**Beside the list of symbols.** A spherical droplet of one component is in equilibrium with its vapour at temperature $T$ and chemical potential $\mu$. The reference phases are bulk liquid ($\alpha$) and bulk vapour ($\beta$) at the same $T$ and $\mu$, with pressures $p_\alpha,p_\beta$ and number densities $\rho_\alpha,\rho_\beta$. Both $\Delta p=p_\alpha-p_\beta$ and $\Delta\rho=\rho_\alpha-\rho_\beta$ are taken positive. The system is a concentric sphere of fixed volume $V$ whose boundary lies in homogeneous vapour. A dividing sphere of radius $R$ splits $V$ into $V_\alpha=\tfrac{4\pi}{3}R^3$ and $V_\beta=V-V_\alpha$, and the grand potential defines the tension $\gamma[R]$:

$$\Omega=-p_\alpha V_\alpha-p_\beta V_\beta+4\pi R^2\gamma[R].$$

Square brackets mean that the dividing sphere moves while the droplet stays the same.

### Note 1, beside "$\Delta p=2\gamma/R$": which radius?

**Problem.** Find the radius $R_s$ at which Laplace's equation holds in this form, and find $\gamma[R]$ at any other radius.

**Solution.** Put $W=\Omega+p_\beta V$, taken positive. The definition gives

$$\gamma[R]=\frac{W}{4\pi R^2}+\frac{R\,\Delta p}{3},\qquad \frac{d\gamma[R]}{dR}=-\frac{W}{2\pi R^3}+\frac{\Delta p}{3}.$$

The derivative rises steadily from negative to positive values, so $\gamma[R]$ has one stationary point, a minimum. Its radius $R_s$ defines the surface of tension and satisfies $W=\tfrac{2\pi}{3}R_s^3\Delta p$. Inserting this $W$ gives, with $\gamma\equiv\gamma[R_s]$,

$$\Delta p=\frac{2\gamma}{R_s},\qquad \frac{\gamma[R]}{\gamma}=\frac13\left(\frac{R_s}{R}\right)^2+\frac23\,\frac{R}{R_s}.$$

For $R=R_s(1+\epsilon)$ the ratio is $1+\epsilon^2+O(\epsilon^3)$. A small shift of the dividing sphere therefore changes the tension in second order.

### Note 2, beside "by Gibbs adsorption": where did the curvature term go?

**Problem.** Compare neighbouring equilibrium droplets at the same $T$ and $V$. Show that $d\gamma=-\Gamma_s\,d\mu$, where $\Gamma_s$ is the excess number of molecules per area at $R_s$.

**Solution.** Now the droplet itself changes, and $R_s$ changes with it. At fixed $T$ and $V$, $d\Omega=-N\,d\mu$. With $a_s=4\pi R_s^2$, the differential of the defining equation at $R=R_s$ is

$$-N\,d\mu=-V_\alpha dp_\alpha-V_\beta dp_\beta-\Delta p\,dV_\alpha+\gamma\,da_s+a_s\,d\gamma.$$

Laplace's equation from Note 1 gives

$$\Delta p\,dV_\alpha=\frac{2\gamma}{R_s}\,4\pi R_s^2\,dR_s=8\pi R_s\gamma\,dR_s=\gamma\,da_s,$$

so these two terms cancel. The Gibbs–Duhem relation at fixed $T$ gives $dp_\alpha=\rho_\alpha d\mu$ and $dp_\beta=\rho_\beta d\mu$. What remains is

$$a_s\,d\gamma=-(N-\rho_\alpha V_\alpha-\rho_\beta V_\beta)\,d\mu=-a_s\Gamma_s\,d\mu .$$

The cancellation used $R=R_s$, which is why the adsorption must be taken at the surface of tension.

### Note 3, beside "$\Gamma_s$ follows from $\delta$": where does the cubic come from?

**Problem.** The equimolar radius $R_e$ is the radius at which the excess number vanishes. Express $\Gamma_s$ through $\delta=R_e-R_s$.

**Solution.** The same $N$ is counted with both dividing spheres:

$$\rho_\alpha\tfrac{4\pi}{3}R_e^3+\rho_\beta\left(V-\tfrac{4\pi}{3}R_e^3\right)=\rho_\alpha\tfrac{4\pi}{3}R_s^3+\rho_\beta\left(V-\tfrac{4\pi}{3}R_s^3\right)+4\pi R_s^2\Gamma_s.$$

Hence

$$\frac{\Gamma_s}{\Delta\rho}=\frac{(R_s+\delta)^3-R_s^3}{3R_s^2}=\delta A,\qquad A=1+\frac{\delta}{R_s}+\frac{\delta^2}{3R_s^2}.$$

The factor $A$ comes from the volume of a spherical shell. No assumption about the shape of the density profile has entered.

### Note 4, beside "combining these": the missing lines

**Problem.** Eliminate $\mu$ and obtain the dependence of $\gamma$ on $R_s$.

**Solution.** Subtracting the two Gibbs–Duhem relations gives $d(\Delta p)=\Delta\rho\,d\mu$. With Notes 1 to 3,

$$d\gamma=-\frac{\Gamma_s}{\Delta\rho}\,d(\Delta p)=-\delta A\,d\!\left(\frac{2\gamma}{R_s}\right)=-\frac{2\delta A}{R_s}\,d\gamma+\frac{2\delta A\,\gamma}{R_s^2}\,dR_s.$$

The differential $d\gamma$ stands on both sides because the Laplace pressure contains the tension. Collecting it, for $1+2\delta A/R_s>0$, gives

$$\boxed{\;\frac{d\ln\gamma}{d\ln R_s}=\frac{(2\delta/R_s)\,A}{1+(2\delta/R_s)\,A}\;}$$

Here $\delta$ may still depend on $R_s$.

### Note 5, beside "$\gamma=\gamma_\infty(1-2\delta/R+\dots)$": what is in the dots?

**Problem.** Let $\gamma\to\gamma_\infty$ and $\delta=\delta_\infty+b/R_s+o(1/R_s)$ as $R_s\to\infty$, with finite $\delta_\infty$ and $b$. Expand $\gamma$ to second order in the curvature $k=1/R_s$.

**Solution.** Since $d\ln R_s=-dk/k$, the boxed equation becomes

$$\frac{d\ln\gamma}{dk}=-\frac{2\delta A}{1+2\delta A k}=-2\delta_\infty-2(b-\delta_\infty^2)\,k+o(k).$$

Integration from $k=0$ and expansion of the exponential give

$$\frac{\gamma}{\gamma_\infty}=1-\frac{2\delta_\infty}{R_s}+\frac{3\delta_\infty^2-b}{R_s^2}+o(R_s^{-2}).$$

The first-order term needs the planar limit $\delta_\infty$ alone. The second-order term also needs $b$, so $\delta_\infty$ by itself does not fix it.

### Note 6, beside "for a small droplet": putting in numbers

**Problem.** Water vapour serves as the process gas in a deposition chamber, and a water droplet of radius 2 nm is in equilibrium with it. Model the droplet with an assumed $\delta$ of −0.05 nm, the same at all radii from $R_s$ to the planar limit, and an assumed planar tension of 0.07 N/m. Take the stated radius as $R_s$. Find the tension and the Laplace pressure.

**Solution.** Put $x=\delta/R_s$, which here is −0.0250, and $a(u)=1+u+u^2/3$. Integrate the boxed equation from the droplet radius to infinity, writing the running radius as $R_s/t$:

$$\ln\frac{\gamma}{\gamma_\infty}=-\int_0^1\frac{2x\,a(xt)}{1+2xt\,a(xt)}\,dt .$$

For $-\tfrac12<x<0$ one has $0<a(xt)\le1$, so the denominator is at least $1+2x>0$ and the integral is regular.

Setting $a=1$ in the integrand gives the closed form $\gamma=\gamma_\infty/(1+2x)$. Its second-order term is $4x^2$, whereas Note 5 with $b=0$ gives $3x^2$. The forms compare as follows:

| Form | $\gamma/\gamma_\infty$ |
|---|---|
| $1-2x$ | 1.0500 |
| $1-2x+3x^2$ | 1.0519 |
| $1/(1+2x)$ | 1.0526 |
| integral with full $a$ | 1.0519 |

The integral lies between the linear form and the reciprocal form. It gives

$$\gamma=\gamma_\infty\exp\left[-\int_0^1\frac{2x\,a(xt)}{1+2xt\,a(xt)}\,dt\right],$$

that is, 0.0736 N/m, which is 5.19 per cent above the planar tension. The Laplace pressure $2\gamma/R_s$ is 73.6 MPa, compared with 70.0 MPa if the planar tension is inserted.

The four curves fan out from the common planar value 1 as $x=\delta/R_s$ becomes more negative, and the full integral runs between the quadratic and the reciprocal form. They show $\gamma/\gamma_\infty$ for the forms in the table, with $\delta$ held the same at all radii from $R_s$ to the planar limit. At the marked value $x$ = −0.0250, which belongs to the droplet of this note, they still lie close together.

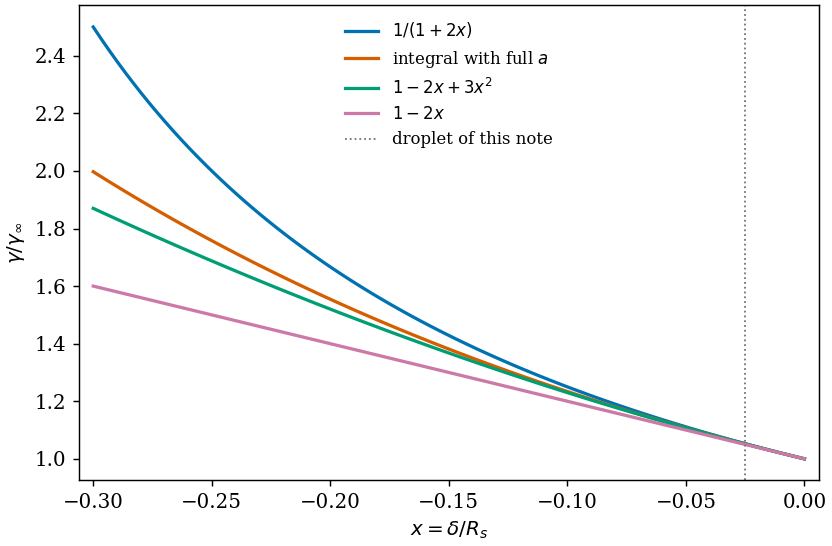

**Check of the sign.** Negative $\delta$ puts the equimolar sphere inside the surface of tension, at 1.95 nm. Then $\Gamma_s=\Delta\rho\,\delta A$ is negative, and $d\gamma=-\Gamma_s\,d\mu$ makes the tension rise with $\mu$. Since $d(\Delta p)=\Delta\rho\,d\mu$, it also rises with the Laplace pressure. In this model the smaller droplet has the higher tension.

**Check of the radius.** If the stated radius is $R_e$ instead, then $R_s=R_e-\delta$ is 2.05 nm and the integral gives $\gamma/\gamma_\infty$ = 1.0506. The choice of radius lowers the calculated tension by 0.12 per cent.